**Conventions.** SI units. Fields and dipoles are real parts of amplitudes times $e^{-i\omega t}$. A plane wave of real amplitude $E_0$ and unit polarization $\hat e$ travels along $z$ in vacuum, with $k=\omega/c$. The antenna and the molecule lie in the plane $z=0$, with thickness much smaller than the wavelength, so every part sees the same incident phase. Both respond linearly.

## Problem 1. Extinction from dipoles

Dipole components $p_i$ at $z=0$ point along unit vectors $\hat n_i$, and $u_i=\hat n_i\cdot\hat e$. Find the extinction cross-section $\sigma$, defined as the mean power delivered by the incident field divided by the incident intensity.

**Solution.** The incident field does work on component $i$ at the rate $u_iE_0\cos(\omega t)\,\dot p_i(t)$. Write $p_i=p_i'+ip_i''$. Then

$$p_i(t)=p_i'\cos\omega t+p_i''\sin\omega t,\qquad \dot p_i(t)=\omega(-p_i'\sin\omega t+p_i''\cos\omega t).$$

Over a period, $\sin\omega t\cos\omega t$ averages to 0 and $\cos^2\omega t$ to 1/2. The mean power is

$$P=\tfrac12\,\omega E_0\,\mathrm{Im}\sum_i u_ip_i .$$

The incident intensity is $\tfrac12\varepsilon_0cE_0^2$, hence

$$\sigma=\frac{k}{\varepsilon_0}\,\mathrm{Im}\,S,\qquad S=\frac{1}{E_0}\sum_i u_ip_i .$$

## Problem 2. One molecule beside the antenna

Divide the antenna into polarizable elements with dipole components $p_i$. Add a molecule with polarizability $\alpha$ along $\hat n_m$. Find the change of $\sigma$ to first order in $\alpha$.

**Solution.** Collect the antenna components in a column $p$ and their incident projections in $u$. Without the molecule,

$$Kp=uE_0,\qquad K=\mathrm{diag}(1/\alpha_i)-G,$$

where $G_{ij}$ is the field at component $i$ per unit dipole at component $j$, retardation included. For a reciprocal medium $G$ is symmetric, so $K$ and $K^{-1}$ are symmetric too.

Let $g_i$ be the field at the molecule, along $\hat n_m$, per unit $p_i$. By reciprocity it is also the field at component $i$ per unit molecular dipole $p_m$. With the molecule present,

$$p=K^{-1}(uE_0+g\,p_m),\qquad p_m=\alpha\,(u_mE_0+g^Tp).$$

Define the local-field factor of the antenna without the molecule, and the antenna's back-action on the molecule:

$$f=u_m+g^TK^{-1}u,\qquad \Delta=g^TK^{-1}g .$$

Inserting $p$ into the second equation gives

$$p_m=\frac{\alpha f}{1-\alpha\Delta}\,E_0 .$$

The change of $S$ has two parts: the molecule's own dipole, $u_mp_m/E_0$, and the extra antenna dipole it induces, $u^TK^{-1}g\,p_m/E_0$. Because $K^{-1}$ is symmetric, $u^TK^{-1}g=g^TK^{-1}u$, and the two parts add to $f\,p_m/E_0$:

$$\delta S=\frac{f^2\alpha}{1-\alpha\Delta}.$$

For $|\alpha\Delta|\ll1$,

$$\boxed{\;\delta\sigma=\frac{k}{\varepsilon_0}\,\mathrm{Im}\left[f^2\alpha\right]\;}$$

One factor $f$ carries the incident field to the molecule. The other carries the molecule's response back to the forward wave. Neither is conjugated, so the phase of $f$ enters twice.

## Problem 3. The vibrational polarizability

A normal mode with mass-weighted coordinate $Q$ obeys $\ddot Q+2\gamma\dot Q+\omega_0^2Q=ZE(t)$, and its dipole along $\hat n_m$ is $ZQ$. Find $\alpha$ near $\omega_0$ and express $Z$ by the transition dipole $\mu=Z\langle0|Q|1\rangle$.

**Solution.** For amplitudes times $e^{-i\omega t}$,

$$\alpha=\frac{Z^2}{\omega_0^2-\omega^2-2i\gamma\omega}.$$

Let $x=(\omega-\omega_0)/\gamma$. For $\gamma\ll\omega_0$ and $|\omega-\omega_0|\ll\omega_0$, replace $\omega_0+\omega$ and $2\omega$ by $2\omega_0$:

$$\alpha=\frac{Z^2}{2\omega_0}\,\frac{1}{\omega_0-\omega-i\gamma}.$$

The harmonic oscillator has $\langle0|Q|1\rangle=\sqrt{\hbar/2\omega_0}$, so $Z^2/2\omega_0=\mu^2/\hbar$ and

$$\alpha_{\rm vib}=\frac{\mu^2}{\hbar\gamma}\,\frac{1}{-x-i}=\frac{\mu^2}{\hbar\gamma}\,\frac{-x+i}{1+x^2}.$$

With $f=1$ the cross-section is a Lorentzian of half width $\gamma$ at half maximum, with peak value

$$\sigma_0=\frac{k\mu^2}{\varepsilon_0\hbar\gamma}.$$

## Problem 4. The line shape

Let $f=|f|e^{i\phi}$ and $k$ be constant across the line. Find $\delta\sigma(x)$, its Fano parameter and its extrema for $0<\phi<\pi/2$.

**Solution.** Multiply out:

$$\mathrm{Im}\left[(\cos2\phi+i\sin2\phi)(-x+i)\right]=\cos2\phi-x\sin2\phi .$$

Therefore

$$\boxed{\;\delta\sigma=\sigma_0|f|^2L(x),\qquad L(x)=\frac{\cos2\phi-x\sin2\phi}{1+x^2}\;}$$

*Fano form.* A Fano profile minus its value far from the line is

$$\frac{(q+x)^2}{1+x^2}-1=\frac{q^2-1+2qx}{1+x^2}.$$

Set $q=-\cot\phi$ and multiply by $\sin^2\phi$. The numerator becomes $\cos^2\phi-\sin^2\phi-2x\sin\phi\cos\phi$, which is that of $L$. So

$$L(x)=\sin^2\phi\left[\frac{(q+x)^2}{1+x^2}-1\right],\qquad q=-\cot\phi .$$

*Extrema.* Put $x=\tan\theta$ with $-\pi/2<\theta<\pi/2$:

$$L=\cos\theta\cos(\theta+2\phi)=\tfrac12\left[\cos2\phi+\cos(2\theta+2\phi)\right].$$

- Maximum $\cos^2\phi$ at $\theta=-\phi$, that is $x=-\tan\phi=1/q$.
- Minimum $-\sin^2\phi$ at $\theta=\pi/2-\phi$, that is $x=\cot\phi=-q$.

In units of $\sigma_0$ the peak height is $(\mathrm{Re}f)^2$ and the dip depth is $(\mathrm{Im}f)^2$. The swing from dip to peak is $|f|^2$, whatever the phase.

The scaled detuning $x$ is varied in the plot of $L(x)$, with the phase $\phi$ held fixed on each curve, from 0 to $\pi/2$ in steps of $\pi/8$. As $\phi$ grows from curve to curve, the peak shrinks and moves to lower $x$, while a dip comes in from higher $x$ and deepens until it alone remains, centred on the line.

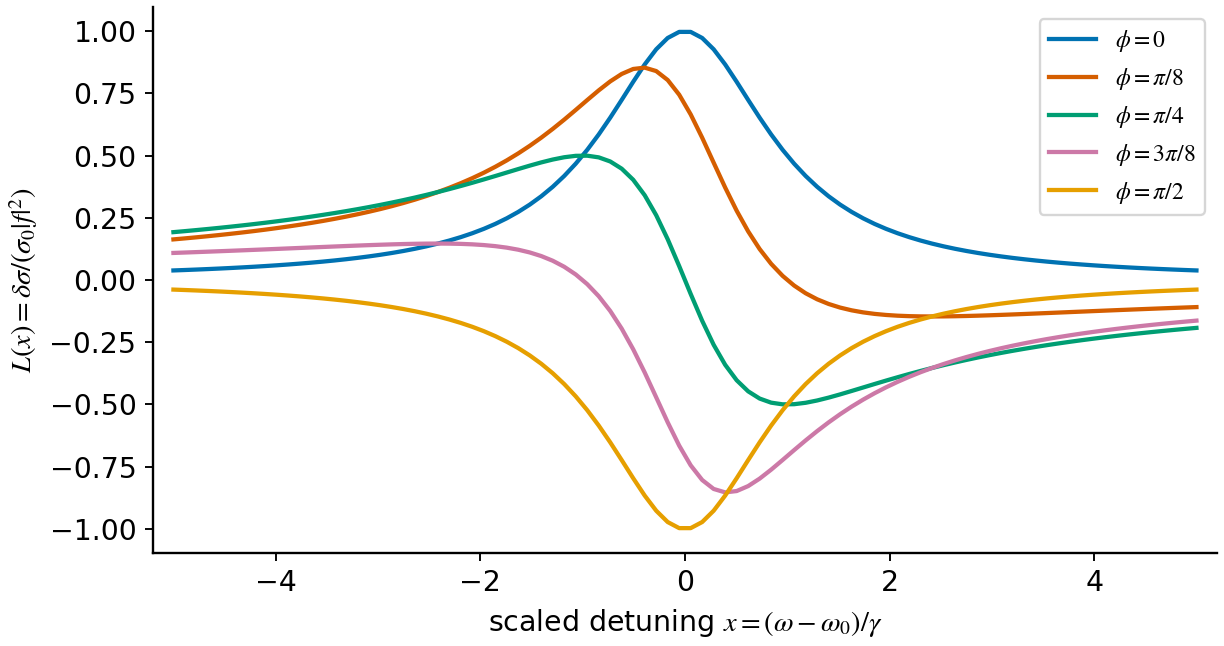

| Phase | $L(x)$ | Shape |
|---|---|---|
| $\phi\to0$ | $1/(1+x^2)$ | peak, $q\to-\infty$ |
| $\phi=\pi/4$ | $-x/(1+x^2)$ | dispersive, $q=-1$ |
| $\phi\to\pi/2$ | $-1/(1+x^2)$ | dip, $q\to0$ |

## Problem 5. Why a lossy molecule can lower the extinction

Find the power dissipated in the molecule, to first order in $\alpha$, and compare it with $\delta\sigma$ at $x=0$.

**Solution.** The molecule's dipole is $\alpha fE_0$ and the field driving it is $fE_0$. The mean work on the molecule is $\tfrac12\omega\,\mathrm{Im}[\alpha fE_0(fE_0)^*]$. Divided by the intensity this is

$$\sigma_m=\frac{k}{\varepsilon_0}|f|^2\,\mathrm{Im}\,\alpha ,$$

which is positive. Here one factor is conjugated and the phase drops out. At the line centre $\sigma_m=\sigma_0|f|^2$, whereas $\delta\sigma=\sigma_0|f|^2\cos2\phi$. The difference,

$$\delta\sigma-\sigma_m=-2\sigma_0|f|^2\sin^2\phi ,$$

is the change in antenna absorption plus total scattering. For $\phi>\pi/4$ this loss exceeds the molecule's gain, and the extinction at the line centre falls.

## Problem 6. The phase supplied by the antenna

Take one antenna mode of resonance $\Omega$ and full width $\Gamma$. The molecule sits at the rod end with $\hat n_m$ along the rod axis and along $\hat e$, so $u_m=1$. Model the local field as

$$f(\omega)=1+\frac{B\,\Omega\Gamma}{\Omega^2-\omega^2-i\omega\Gamma},\qquad B>1 .$$

Follow $\phi$ from $\omega\ll\Omega$ to $\omega=\Omega$.

**Solution.** For $0<\omega\le\Omega$ the real part of the fraction is not negative and its imaginary part is positive. So $\mathrm{Re}f\ge1$, $\mathrm{Im}f>0$ and $0<\phi<\pi/2$.

- **Far below resonance.** As $\omega\to0$, $f\to1+B\Gamma/\Omega$, which is real and positive. Then $\phi\to0$: a peak.
- **On resonance.** $f=1+iB$, so $\tan\phi=B$ and $q=-1/B$. The line is
$$\frac{\delta\sigma}{\sigma_0}=\frac{1-B^2-2Bx}{1+x^2}.$$
Its dip has depth $B^2$ and its residual peak has height 1.
- **In between.** Since $B>1$, $\phi$ ends above $\pi/4$. By continuity it passes $\pi/4$ at some $\omega<\Omega$, where the line is dispersive.

The condition $\phi=\pi/4$ means $\mathrm{Re}f=\mathrm{Im}f$, or

$$(\Omega^2-\omega^2)^2+\omega^2\Gamma^2+B\,\Omega\Gamma\,(\Omega^2-\omega^2-\omega\Gamma)=0 .$$

## Problem 7. Octadecanethiol CH$_2$ stretches on Au nanorod antennas

Model an octadecanethiol molecule at the end of a Au nanorod by two modes, the symmetric (s) and antisymmetric (a) CH$_2$ stretch. All parameters are assumed, and frequencies are given as wavenumbers $\omega/2\pi c$:

- line centres 2850 cm$^{-1}$ (s) and 2920 cm$^{-1}$ (a);
- half width $\gamma$ of 8 cm$^{-1}$ for both;
- transition dipole along the rod axis of 0.1 D for both, with the local field along that axis;
- antenna width $\Gamma$ of 600 cm$^{-1}$ and $B$ = 30, the same for every rod.

Compare three rods in vacuum:

- **Rod A:** resonance at an assumed 12000 cm$^{-1}$, far above both stretches.
- **Rod B:** resonance chosen so that $\phi=\pi/4$ at line a.
- **Rod C:** resonance at line a.

Find the phase, the Fano parameter and the extinction change per molecule at each line centre.

**Solution.** *Rod B.* Solving the last condition of Problem 6 at line a, with $\Omega$ above the line, gives a resonance at 3190 cm$^{-1}$.

*Without antenna.* For $f=1$, line a alone has the peak cross-section $\sigma_0$ = 0.0145 Å$^2$.

*With antenna.* The first-order changes of the two modes add:

$$\delta\sigma(\omega)=\frac{k}{\varepsilon_0}\,\mathrm{Im}\left[f(\omega)^2\,\frac{\mu^2}{\hbar}\left(\frac{1}{\omega_s-\omega-i\gamma}+\frac{1}{\omega_a-\omega-i\gamma}\right)\right].$$

Evaluating $f$ and this sum at each centre gives the table. The last column includes the tail of the other line.

| Rod | Line | $\phi$ (degrees) | $\lvert f\rvert^2$ | $q$ | $\delta\sigma$ (Å$^2$) |
|---|---|---|---|---|---|
| A | s | 0.443 | 6.71 | −129 | 0.0963 |
| A | a | 0.455 | 6.73 | −126 | 0.0987 |
| B | s | 38.1 | 495 | −1.27 | 2.46 |
| B | a | 45 | 603 | −1 | −0.986 |
| C | s | 74.9 | 910 | −0.271 | −10.5 |
| C | a | 88.1 | 901 | −0.0333 | −13.3 |

**Reading the table.**

- *Rod A:* the extinction rises at both centres. The molecule adds absorption peaks.
- *Rod B:* line a contributes 0 at its own centre, so the entry there is the tail of line s. With $f$ held constant across the line, the contribution of line a peaks at $\omega_a-\gamma$ and dips at $\omega_a+\gamma$, with values $\pm\tfrac12\sigma_0|f|^2$.
- *Rod C:* the extinction falls at both centres. The same molecule now cuts dips into the antenna resonance. Line s lies below the resonance, so its phase is smaller and its $q$ more negative than that of line a: its dip is the more asymmetric one.

For line a on rod C the swing from dip to peak, again with constant $f$, is $\sigma_0|f|^2$ = 13.1 Å$^2$. These values belong to the model with its assumed parameters. Within it, $|f|^2$ sets the size of the signal and $2\phi$ sets its shape.